\noindent Dear colleague,

The camber formula for a co-fired bilayer assumes that the laminate has no weight. In this letter I restore the weight for a disc lying on a setter, derive the change in the camber rate, and evaluate it for a model of a ferrite tape co-fired with a glass-ceramic tape. The formula gives the magnitude of the curvature rate of two bonded, linearly viscous layers as
\begin{equation}
k_0=\frac{6mn(1+m)^2D}{HQ},\qquad
Q=m^4n^2+2mn(2m^2+3m+2)+1 .
\label{eq:k0}
\end{equation}
Here $H=h_1+h_2$ is the total thickness, $m=h_1/h_2$ the thickness ratio, $n=\eta_1/\eta_2$ the ratio of the uniaxial viscosities, and $D$ the mismatch of the free sintering strain rates. Equation~\eqref{eq:k0} contains neither the radius of the disc nor the absolute size of the viscosities. The weight brings in both.

\medskip\noindent\textbf{Premises.}
The disc has radius $a\gg H$. The height $z$ is measured upward from its lower face, with layer 1 in $0<z<h_1$ and layer 2 in $h_1<z<H$. Each layer is uniform and isotropic. It has a density $\rho_i$, a uniaxial viscosity $\eta_i$ and a free linear strain rate $f_i$, negative for shrinkage, all independent of stress. The layers share one viscous Poisson ratio $\nu$, with $0\le\nu\le 1/2$.

I put the faster-shrinking layer underneath, so that $D=f_2-f_1>0$ and the disc tends to rise into a dome. The setter is flat, rigid and frictionless. I suppose that it touches the disc along the rim and nowhere else, and I shall check this against the solution. Inertia is dropped. I impose small bending by evaluating all rates at an instant when the disc is flat, with the dimensions, densities and viscosities of that instant.

The motion is axisymmetric and follows thin-plate theory: normals stay straight and normal, and the normal stress $\sigma_z$ is omitted from the constitutive law. Let $v(r)$ be the upward velocity of the plate, with $v(a)=0$, and let $u(r)$ be the radial velocity in a reference plane $z=z_0$. With primes for derivatives with respect to $r$, the radial and hoop strain rates are
\begin{equation}
e_r=u'+(z-z_0)k_r,\qquad e_\theta=\frac{u}{r}+(z-z_0)k_\theta ,
\label{eq:strain}
\end{equation}
where $k_r=-v''$ and $k_\theta=-v'/r$ are the two curvature rates, positive for a dome. With tension counted positive, the viscous law in layer $i$ is
\begin{equation}
\sigma_r=\frac{\eta_i}{1-\nu^2}\bigl[(e_r-f_i)+\nu(e_\theta-f_i)\bigr],
\label{eq:law}
\end{equation}
and $\sigma_\theta$ follows by exchanging $r$ and $\theta$.

\medskip\noindent\textbf{The part that does not involve the weight.}
I choose $z_0$ so that $\int\eta\,(z-z_0)\,dz=0$, where this and all later integrals over $z$ run through the whole thickness. Then $u$ drops out of the bending moments per unit length, $M_r=\int\sigma_r(z-z_0)\,dz$ and its hoop counterpart $M_\theta$, and bending separates from in-plane shrinkage. Define an effective viscosity $\eta_*$ by
\begin{equation}
\frac{1}{\eta_*}=\frac{H}{\eta_1h_1}+\frac{H}{\eta_2h_2},
\qquad\text{that is,}\qquad
\eta_*=\frac{\eta_2\,mn}{(1+m)(1+mn)} .
\label{eq:etastar}
\end{equation}
The midplanes of the layers are $H/2$ apart. By the choice of $z_0$, that of layer 1 lies a distance $\eta_*H^2/(2\eta_1h_1)$ below the reference plane, and that of layer 2 a distance $\eta_*H^2/(2\eta_2h_2)$ above it. The two integrals needed for the moments are therefore
\begin{equation}
S=\int\eta f\,(z-z_0)\,dz=\frac{\eta_*DH^2}{2}
\label{eq:S}
\end{equation}
and
\begin{equation}
J=\int\eta\,(z-z_0)^2\,dz
=\frac{\eta_1h_1^3+\eta_2h_2^3}{12}+\frac{\eta_*H^3}{4}
=\frac{\eta_2h_2^3\,Q}{12(1+mn)} .
\label{eq:J}
\end{equation}
With $H=(1+m)h_2$, the ratio $S/J$ is the $k_0$ of Eq.~\eqref{eq:k0}. Inserting Eq.~\eqref{eq:strain} into Eq.~\eqref{eq:law} and integrating gives
\begin{equation}
M_r=B\bigl[(k_r-k_0)+\nu(k_\theta-k_0)\bigr],\qquad B=\frac{J}{1-\nu^2},
\label{eq:M}
\end{equation}
with $r$ and $\theta$ exchanged for $M_\theta$. The coefficient $B$ is the viscous bending rigidity. No balance of forces has been used so far, so Eq.~\eqref{eq:M} holds with or without weight. It identifies $k_0$ as the curvature rate of a piece of laminate that carries no bending moment.

\medskip\noindent\textbf{Where the assumption enters.}
The moments are fixed by equilibrium. In terms of the transverse shear stress $\tau$, the radial balance reads
\begin{equation}
\frac{\partial\sigma_r}{\partial r}+\frac{\sigma_r-\sigma_\theta}{r}+\frac{\partial\tau}{\partial z}=0 .
\end{equation}
Multiply this by $z-z_0$ and integrate through the thickness. Since $\tau$ vanishes on both faces, integration by parts gives $M_r'+(M_r-M_\theta)/r=V$, where $V=\int\tau\,dz$ is the shear force per unit length. The weight per unit area is
\begin{equation}
p=g(\rho_1h_1+\rho_2h_2),
\end{equation}
with $g$ the acceleration of gravity. The part of the disc inside a radius $r<a$ does not touch the setter, so its weight $\pi r^2p$ is carried by the shear force $2\pi rV$ on its boundary. Hence $V=pr/2$, and
\begin{equation}
M_r'+\frac{M_r-M_\theta}{r}=\frac{pr}{2},\qquad M_r(a)=0 .
\label{eq:balance}
\end{equation}
The edge condition expresses that the frictionless setter exerts a vertical force on the rim and no couple.

The neglect of gravity consists in replacing the right-hand side $pr/2$ by zero. To see what follows, note that the definitions of the curvature rates imply $k_\theta'=(k_r-k_\theta)/r$. Equations~\eqref{eq:M} and \eqref{eq:balance} then combine to
\begin{equation}
B\,(k_r+k_\theta)'=\frac{pr}{2},\qquad
k_r+k_\theta=\frac{(r^2k_\theta)'}{r} .
\label{eq:ode}
\end{equation}
For $p=0$ the sum $k_r+k_\theta$ is constant, and the solution that is regular at the centre has $k_r=k_\theta$, independent of $r$. The edge condition sets this common value to $k_0$. Both moments then vanish everywhere, and Eq.~\eqref{eq:k0} is recovered. The assumption thus supplies both the value of the curvature rate and the fact that a single rate describes the whole disc.

\medskip\noindent\textbf{The correction.}
Keeping $p$, I integrate Eq.~\eqref{eq:ode} twice and discard the term in $1/r^2$, which is singular at the centre. This gives
\begin{equation}
k_\theta=k_c+\frac{pr^2}{16B},\qquad k_r=k_c+\frac{3pr^2}{16B},
\label{eq:curv}
\end{equation}
where $k_c$ is the curvature rate at the centre. The edge condition requires $k_r+\nu k_\theta=(1+\nu)k_0$ at $r=a$, so that
\begin{equation}
k_c=k_0-\frac{3+\nu}{1+\nu}\,\frac{pa^2}{16B} .
\label{eq:kc}
\end{equation}
The radial moment is now $M_r=-(3+\nu)p(a^2-r^2)/16$, whose sign is such as to flatten the dome. Integrating $v'=-rk_\theta$ inward from the rim gives the velocity profile,
\begin{equation}
v(r)=\frac{a^2-r^2}{2}\left[k_0-\frac{p}{32B}\left(\frac{5+\nu}{1+\nu}\,a^2-r^2\right)\right].
\label{eq:v}
\end{equation}

Since the curvature rate now varies with position, a measure of camber has to be chosen. I take the height of the centre above the rim and convert its rate to that of a shallow spherical cap, $k_h=2v(0)/a^2$. Equation~\eqref{eq:v} and the relation $(1+\nu)Bk_0=S/(1-\nu)$ then give the result
\begin{equation}
k_h=k_0(1-\Gamma),\qquad
\Gamma=\frac{(5+\nu)\,pa^2}{32(1+\nu)Bk_0}
=\frac{(5+\nu)(1-\nu)}{16}\,\frac{p}{\eta_*D}\left(\frac{a}{H}\right)^2 .
\label{eq:Gamma}
\end{equation}
The equations are linear in $p$, so under the stated premises this first correction is not followed by terms of higher order in the weight.

The rigidity has cancelled from the last form of $\Gamma$, because the same $B$ resists both the sintering moment and the moment of the weight. What remains is the ratio of the load $p$ to the mismatch stress $\eta_*D$, multiplied by the square of the aspect ratio. At fixed $m$ and fixed layer properties, $p$ is proportional to $H$, so $\Gamma$ scales as $a^2/H$. Multiplying both viscosities by a common factor leaves $k_0$ unchanged and divides $\Gamma$ by that factor. It is convenient to collect everything but the radius into one length:
\begin{equation}
\Gamma=\left(\frac{a}{a_c}\right)^2,\qquad
a_c=4H\sqrt{\frac{\eta_*D}{(5+\nu)(1-\nu)\,p}} .
\label{eq:ac}
\end{equation}

I can now check the premise of rim contact. In terms of $\Gamma$ the profile is
\begin{equation}
v(r)=\frac{k_0(a^2-r^2)}{2}\left[1-\Gamma+\Gamma\,\frac{1+\nu}{5+\nu}\,\frac{r^2}{a^2}\right].
\label{eq:profile}
\end{equation}
The bracket is smallest at $r=0$, where it equals $1-\Gamma$. For $\Gamma<1$ every interior point therefore lifts off the setter, as supposed. For $\Gamma>1$ the formula would carry the centre into the setter, which contradicts the premise. The solution thus applies to discs with $a<a_c$.

Other measures of camber receive different corrections. If you use the slope at the rim, the corresponding rate is $k_s=-v'(a)/a=k_\theta(a)$; if you use the curvature at the centre, it is $k_c$. Equations~\eqref{eq:curv} and \eqref{eq:kc} give
\begin{equation}
k_s=k_0\left[1-\frac{4}{5+\nu}\,\Gamma\right],\qquad
k_c=k_0\left[1-\frac{2(3+\nu)}{5+\nu}\,\Gamma\right].
\label{eq:measures}
\end{equation}
The first coefficient of $\Gamma$ is below one and the second is above one, so $k_c<k_h<k_s<k_0$. The central rate $k_c$ changes sign at $\Gamma_d=(5+\nu)/[2(3+\nu)]$. For $\Gamma_d<\Gamma<1$ the centre still rises, but more slowly than a ring around it, and the dome starts out with a central dimple.

\medskip\noindent\textbf{Size of the correction for ferrite on glass-ceramic.}
Let the glass-ceramic be layer 1, with $h_1=0.2$~mm, and the ferrite layer 2, with $h_2=0.3$~mm, and take $g=9.81\ \mathrm{m\,s^{-2}}$. The layer properties are assumed, round parameters of a model, as is the choice that the glass-ceramic shrinks faster. I assume $\eta_1=2$~GPa\,s, $\eta_2=10$~GPa\,s, $\nu=0.25$, $\rho_1=2000\ \mathrm{kg\,m^{-3}}$, $\rho_2=4000\ \mathrm{kg\,m^{-3}}$ and $D=10^{-5}\ \mathrm{s^{-1}}$. The figures that follow belong to this model and are not properties of any particular pair of tapes.

With $m=0.667$ and $n=0.200$, Eq.~\eqref{eq:k0} gives $k_0=0.0192\ \mathrm{m^{-1}\,s^{-1}}$. The load is $p=15.7$~Pa, and the mismatch stress is $\eta_*D=7.06$~kPa. Their ratio is $0.00222$, but for a disc of radius $10$~mm it is multiplied by $(a/H)^2=400$ and by the prefactor $0.246$. The weight therefore lowers the camber rate $k_h$ of that disc by 21.9 percent. The limiting radius is $a_c=21.4$~mm. The table compares the weightless rate of rise of the centre, $k_0a^2/2$, with the corrected rate $v(0)$ for four radii below this limit.

\begin{center}
\begin{tabular}{cccccc}
\hline
$a$ (mm) & $\Gamma$ & $k_0a^2/2$ ($\mu$m/s) & $v(0)$ ($\mu$m/s) & $k_s/k_0$ & $k_c/k_0$\\
\hline
$5$ & $0.055$ & $0.240$ & $0.227$ & $0.958$ & $0.932$\\
$10$ & $0.219$ & $0.961$ & $0.751$ & $0.833$ & $0.729$\\
$15$ & $0.492$ & $2.16$ & $1.10$ & $0.625$ & $0.390$\\
$20$ & $0.876$ & $3.85$ & $0.479$ & $0.333$ & $-0.084$\\
\hline
\end{tabular}
\end{center}

The weightless rate grows as $a^2$, whereas $v(0)=k_0a^2(1-a^2/a_c^2)/2$ passes through a maximum at $a=a_c/\sqrt{2}=15.1$~mm. The dimple sets in at $\Gamma_d=0.808$, or a radius of $19.2$~mm, and the largest disc in the table is beyond that threshold. For Eq.~\eqref{eq:k0} to need a correction of less than 5 percent in $k_h$, the radius must be below $4.78$~mm.

These sizes depend on the assumed viscosity scale, which $k_0$ does not contain. With both viscosities ten times larger, the correction for the disc of radius $10$~mm falls to 2.19 percent. With both ten times smaller, $a_c$ falls to $6.76$~mm, and the same disc can no longer lift clear of the setter over its whole interior.

The rate of rise of the centre, plotted against the radius, follows the weightless parabola $k_0a^2/2$ for small discs, then turns over and falls to zero at $a_c=21.4$~mm. This curve, with its maximum and the onset of the dimple marked, belongs to the model laminate with $\eta_1=2$~GPa\,s and $\eta_2=10$~GPa\,s. With both viscosities ten times larger and all else fixed, the parabola is the same, but $v(0)$ stays close to it over the whole range shown.

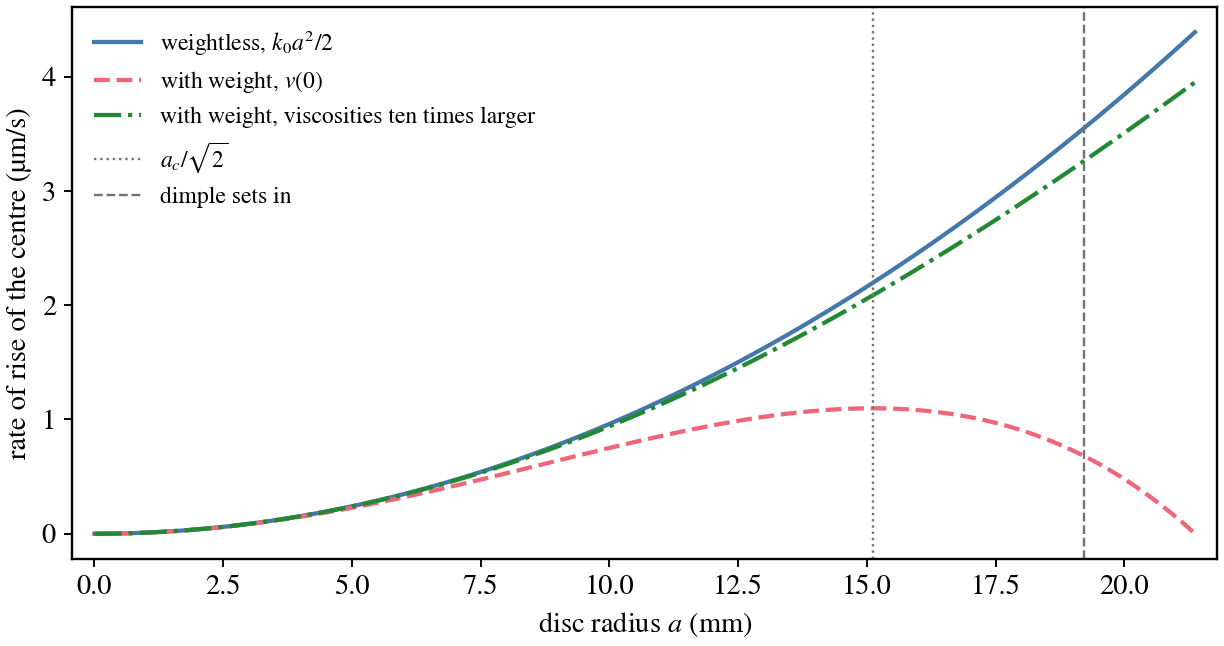

\medskip\noindent\textbf{Removing the correction from your data.}
If you insert a measured $k_h$ into Eq.~\eqref{eq:k0}, with $m$ and $n$ known, you obtain $(1-\Gamma)D$ in place of $D$ and so underestimate the mismatch. The error can be removed without knowing the viscosities, because Eq.~\eqref{eq:Gamma} makes $k_h$ a linear function of $a^2$. Take two discs of radii $a<b<a_c$, cut from the same laminate, each flat and in the same state of sintering, with the faster-shrinking layer underneath. The intercept and slope of the line through their two rates give
\begin{equation}
k_0=\frac{b^2k_h(a)-a^2k_h(b)}{b^2-a^2},\qquad
B=\frac{(5+\nu)\,p\,(b^2-a^2)}{32(1+\nu)\,[k_h(a)-k_h(b)]} .
\label{eq:two}
\end{equation}
The first expression is the rate to which Eq.~\eqref{eq:k0} applies, and it yields $D$. The second needs the weight per unit area and $\nu$. With the thicknesses and $n$ known, it gives $\eta_2$ through $J=(1-\nu^2)B$ and Eq.~\eqref{eq:J}, and then $\eta_1=n\eta_2$, so the same pair of discs also fixes the absolute viscosities of both layers.

\medskip\noindent With best regards